# Which steam fraction drives off the most ruthenium?

**The question.** A RuO$_2$ electrode film sits at 1200 K in a mixture of steam and oxygen. The candidate vapour is RuO$_2$(OH)$_2$, and the steam fraction is set where the pressure of this vapour is greatest. Now one condition is changed: the steam fraction, the total pressure, the temperature, the dilution, the quantity held constant, or the vapour species. In which direction does the maximum move, does the vapour pressure rise or fall, and by how much?

Sections 2 to 8 ask for predictions. Cover the lines after each **Predict** until you have written down a sign and a size.

## 1. The model and its conventions

The gases are ideal and the solid is pure RuO$_2$ at unit activity. The solid remains present through every change, except where section 8 replaces it. "Volatility" means the equilibrium partial pressure $p$ of the named vapour. The standard pressure is $p^\circ=$ 100 kPa.

The candidate forms by

$$\mathrm{RuO_2(s)+H_2O(g)+\tfrac12\,O_2(g)\rightleftharpoons RuO_2(OH)_2(g)}.$$

Each side holds one Ru, two H and four O atoms. With a dimensionless equilibrium constant $K$, the law of mass action gives

$$\frac{p}{p^\circ}=K\left(\frac{p_{\mathrm{H_2O}}}{p^\circ}\right)^{n}\left(\frac{p_{\mathrm{O_2}}}{p^\circ}\right)^{m},\qquad n=1,\quad m=\tfrac12 .$$

The exponents are the numbers of steam and oxygen molecules consumed per molecule of vapour.

Let $P=p_{\mathrm{H_2O}}+p_{\mathrm{O_2}}$ be the fixed pressure of the binary gas, and let $x=p_{\mathrm{H_2O}}/P$ be its steam fraction. Both refer to the gas at equilibrium with the solid. The metal-bearing vapour is left out of $P$, and dissociation products of steam are left out of the model.

The reference state has $P=$ 100 kPa. No measured constant enters: $K=$ 10⁻⁵ at 1200 K is an assumed value. Absolute pressures below therefore belong to the model. The position of the maximum does not depend on this assumption, as the next section shows.

## 2. The steam fraction at the maximum

Insert $p_{\mathrm{H_2O}}=xP$ and $p_{\mathrm{O_2}}=(1-x)P$:

$$p=K\,p^\circ\left(\frac{P}{p^\circ}\right)^{n+m}x^n(1-x)^m .$$

**Predict.** More steam supplies one reactant and displaces the other. Should the maximum lie at equal amounts, on the steam side or on the oxygen side?

A small relative change in steam pressure acts on $p$ with weight $n$, and one in oxygen pressure acts with weight $m$. Here steam has twice the weight, so at equal amounts it pays to exchange some oxygen for steam. The maximum should lie on the steam side.

For the calculation, take the logarithm and differentiate at fixed $T$ and $P$:

$$\frac{d\ln p}{dx}=\frac nx-\frac m{1-x}=\frac{n-(n+m)x}{x(1-x)} .$$

For $n,m>0$ and $0<x<1$ the denominator is positive. The slope is positive below one particular fraction and negative above it, so that fraction gives the single maximum:

$$\boxed{x^*=\frac{n}{n+m}}$$

For RuO$_2$(OH)$_2$ over RuO$_2$ this is $x^*=1/(3/2)=2/3$. An equivalent statement is $p_{\mathrm{H_2O}}:p_{\mathrm{O_2}}=n:m$. At the maximum, the gas contains steam and oxygen in the ratio in which the reaction consumes them, here 2 to 1.

Putting $x^*$ back gives the height of the maximum:

$$p^*=K\,p^\circ\left(\frac{P}{p^\circ}\right)^{n+m}\frac{n^n m^m}{(n+m)^{n+m}}
=\frac{2}{3\sqrt3}\,K\,p^\circ\left(\frac{P}{p^\circ}\right)^{3/2}.$$

The model value is $p^*=$ 0.385 Pa. Relative to $P$ this is 3.85 × 10⁻⁶, which is the size of the vapour share left out of the binary gas.

## 3. Change the steam fraction

Keep $T$ and $P$ and move $x$ away from $2/3$ by 0.2, first towards steam and then towards oxygen.

**Predict.** Does either move raise the volatility? Which move costs more?

Both moves must lower $p$, because they start from the maximum. The first-order change vanishes there, so the size comes from the curvature:

$$\left.\frac{d^2\ln p}{dx^2}\right|_{x^*}=-\frac{(n+m)^3}{nm}=-\frac{27}{4}.$$

For a displacement $\delta$ the quadratic estimate is $p/p^*\approx\exp(-27\delta^2/8)$, which gives 0.874 in either direction.

The two directions differ because the slope can be written as

$$\frac{d\ln p}{dx}=-\frac{(n+m)(x-x^*)}{x(1-x)} .$$

At equal distances from $x^*$ the numerators have equal size. The product $x(1-x)$ is smaller at the point farther from $1/2$. Since $x^*=2/3$ exceeds $1/2$, that point is the steam-rich one. The curve falls more steeply there, and the move towards steam costs more.

The full expression is

$$\frac{p}{p^*}=\frac{3\sqrt3}{2}\,x\sqrt{1-x}.$$

It gives 0.822 at $x=$ 0.867 and 0.885 at $x=$ 0.467. The quadratic estimate lies between these two values.

## 4. Change the total pressure

Raise $P$ from 100 kPa to 400 kPa at the same temperature.

**Predict.** Does the best steam fraction move? Does the vapour pressure grow by a factor of 4, by less, or by more?

The pressure enters as a factor that does not contain $x$. It scales the whole curve and leaves $x^*=2/3$ in place. Both reactants are compressed by the same factor, and together they carry the exponent $n+m=3/2$. The growth must therefore exceed a factor of 4:

$$\frac{p^*_{\text{new}}}{p^*_{\text{old}}}=4^{3/2}=8 .$$

The model's maximum becomes 3.08 Pa.

Now ask a different question: how much ruthenium does each mole of gas carry away if it leaves saturated? In the limit of a small vapour share, this amount is $p/P$. It changes by $8/4=2$, in general as $P^{\,n+m-1}$. The sign of this effect follows from $n+m$ compared with 1. Here $n+m>1$, so compression also raises the load per mole of gas.

## 5. Change the temperature

Raise the temperature from 1200 K to 1300 K at fixed $P$. Let the standard reaction enthalpy be an assumed $\Delta H^\circ=$ 120 kJ/mol, constant over this interval.

**Predict.** Does hotter gas call for more steam or for less?

For neither. Temperature enters through $K$, and $K$ is another factor without $x$. As long as the solid and the vapour are the same, $n$ and $m$ are the same, and the maximum stays at $2/3$.

The height does change. For an endothermic reaction, heating raises $K$ by van 't Hoff's law,

$$\frac{d\ln K}{dT}=\frac{\Delta H^\circ}{RT^2}.$$

A first estimate keeps the initial slope throughout the interval. It gives a factor $\exp[\Delta H^\circ(T_2-T_1)/(RT_1^2)]=$ 2.72. This is too large, because the slope decreases as $T$ rises. Integration gives

$$\frac{p^*(T_2)}{p^*(T_1)}=\exp\left[\frac{\Delta H^\circ}{R}\left(\frac1{T_1}-\frac1{T_2}\right)\right],$$

which is 2.52. With a negative $\Delta H^\circ$ the same formula would give a factor below 1, while the position would again remain at $2/3$.

## 6. Dilute the gas with argon

Argon takes no part in the reaction. It can enter in two ways, and the result separates them. In both cases $P$ now includes argon and is held at 100 kPa, and $x$ is the steam fraction of the whole gas.

**Case A: diluted oxygen supply.** Steam is mixed with a second stream that contains an oxygen fraction $y=$ 0.2, the rest being argon.

**Predict.** Oxygen is now scarcer. Should the steam fraction be lowered to make room for more of it?

The oxygen pressure is $y(1-x)P$. The constant $y$ adds $m\ln y$ to $\ln p$ and nothing to its derivative. The best steam fraction is still $2/3$. The height falls by $y^m=\sqrt y=$ 0.447.

The scarcity does not move the maximum because removing a given fraction of the second stream still removes the same fraction of the oxygen. The balance in section 2 concerned relative changes, and these are unaltered. The ratio $p_{\mathrm{H_2O}}:p_{\mathrm{O_2}}$ at the maximum is now $n:(my)$, however, and no longer the reaction ratio.

**Case B: fixed argon share.** Argon occupies a constant fraction $d=$ 0.4 of the whole gas, and steam and oxygen share the rest.

**Predict.** Which stays the same this time, the steam fraction or the ratio of steam to oxygen?

The reactive part has the fixed pressure $(1-d)P$, so the binary result applies within it. The steam-to-oxygen ratio stays at 2 to 1. As a fraction of the whole gas, steam moves to

$$x^*_B=(1-d)\frac{n}{n+m},$$

which is 0.400. The height changes as if the pressure had been lowered to $(1-d)P$, by the factor $(1-d)^{3/2}=$ 0.465.

Both cases lower the volatility. Case A preserves the steam fraction of the whole gas, and case B preserves the ratio of the reactants.

## 7. Change what is held constant

Start again at the maximum of the undiluted gas, with $p_{\mathrm{H_2O}}=2P/3$ and $p_{\mathrm{O_2}}=P/3$. Add steam until its fraction is $4/5$. In one experiment on the model the total pressure is fixed. In the other the oxygen pressure is fixed and the total may grow.

**Predict.** Do the two experiments give the same sign?

At fixed total pressure, steam displaces oxygen, and any departure from $2/3$ lowers $p$. The formula of section 3 gives a factor 0.930.

At fixed oxygen pressure nothing is displaced. A steam fraction of $4/5$ requires $p_{\mathrm{H_2O}}=4p_{\mathrm{O_2}}=4P/3$, twice the initial steam pressure. Since $n=1$, the vapour pressure doubles. Under this constraint $p\propto p_{\mathrm{H_2O}}$ has no maximum at a finite steam pressure.

The two answers agree once the total pressure is counted. It grows from $P$ to $4P/3+P/3=5P/3$. Multiplying the factor at fixed pressure by $(5/3)^{3/2}$ gives

$$\frac{3\sqrt3}{2}\cdot\frac45\cdot\frac1{\sqrt5}\left(\frac53\right)^{3/2}=2 .$$

The maximum at $2/3$ thus comes from the exchange of oxygen for steam that a fixed total pressure enforces.

## 8. Change the vapour or the solid

The changes of pressure and temperature left $x^*$ alone because they left $n$ and $m$ alone. A different reaction can move it. Write the vapour as MO$_a$H$_b$ and the solid as MO$_s$, both per metal atom M. Hydrogen balance gives $n=b/2$. Oxygen balance, $s+n+2m=a$, then gives

$$m=\frac{a-s}{2}-\frac b4,\qquad x^*=\frac{2b}{2(a-s)+b}.$$

The formula holds for $b>0$ and $m>0$. At a fixed gain of oxygen $a-s$, more hydrogen in the vapour moves the maximum towards steam. At fixed $b$, a larger gain of oxygen moves it towards oxygen.

**Predict.** Replace the candidate by a hypothetical RuO$_3$(OH) over the same RuO$_2$. Where does the maximum go?

This vapour also has $a=4$, but $b$ falls from 2 to 1. The maximum must move towards oxygen. The balanced reaction

$$\mathrm{RuO_2(s)+\tfrac12\,H_2O(g)+\tfrac34\,O_2(g)\rightleftharpoons RuO_3(OH)(g)}$$

has $n=1/2$ and $m=3/4$, so $x^*=2/5$.

The two candidates respond with opposite signs when the steam fraction is raised from $2/5$ to $2/3$ at fixed $T$ and $P$. The pressure of RuO$_2$(OH)$_2$ changes by a factor 1.24, and that of RuO$_3$(OH) by a factor 0.831. The constants $K$ cancel in these factors. They do not cancel in a comparison of the two pressures with each other, so the stoichiometry alone does not tell which vapour dominates.

**Predict.** Now take CrO$_2$(OH)$_2$ over Cr$_2$O$_3$. Is its maximum above or below $2/3$?

The vapour again has $a=4$ and $b=2$, but the solid has $s=3/2$ instead of 2. More oxygen must be gained per metal atom, so the maximum lies lower. With

$$\mathrm{\tfrac12\,Cr_2O_3(s)+H_2O(g)+\tfrac34\,O_2(g)\rightleftharpoons CrO_2(OH)_2(g)}$$

the exponents are $n=1$ and $m=3/4$, and $x^*=4/7$.

**Predict.** Finally, take a hypothetical RuO(OH)$_2$ over RuO$_2$. What happens to the maximum?

Here $a=3$ and $b=2$, so $n=1$ and $m=0$. No oxygen is consumed, and $p\propto x$ at fixed $P$. The volatility rises all the way to pure steam, and there is no interior maximum.

The maximum moves towards steam from RuO$_3$(OH) through CrO$_2$(OH)$_2$ to RuO$_2$(OH)$_2$, and for RuO(OH)$_2$ the curve climbs to the edge at pure steam. Plotted is the pressure of each vapour against the steam fraction of the undiluted gas at fixed $T$ and $P$. Each curve is divided by its own largest value, which removes $K$, so the heights do not compare one vapour with another.

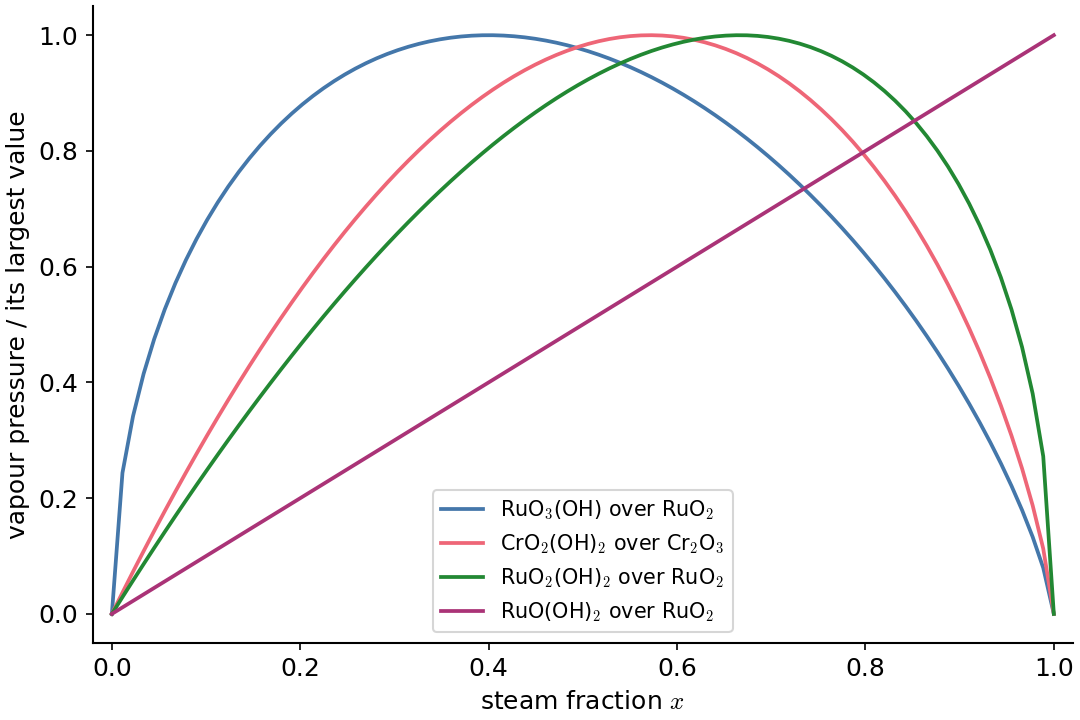

## 9. The responses side by side

The table refers to RuO$_2$(OH)$_2$ over RuO$_2$. The last column is the new maximum divided by the reference maximum.

| Single change | Best steam fraction of whole gas | Height factor |
|---|---|---|
| Total pressure multiplied by 4 | $2/3$ | 8 |
| Temperature raised to 1300 K, assumed $\Delta H^\circ$ | $2/3$ | 2.52 |
| Oxygen stream diluted to $y=$ 0.2 | $2/3$ | 0.447 |
| Argon share fixed at $d=$ 0.4 | 0.400 | 0.465 |

To predict a further change, write $\ln p$ as a function of $x$ and look for the altered term. A term without $x$ changes the height and leaves the position. A changed exponent, or a changed relation between steam and oxygen pressures, requires the derivative to be taken again.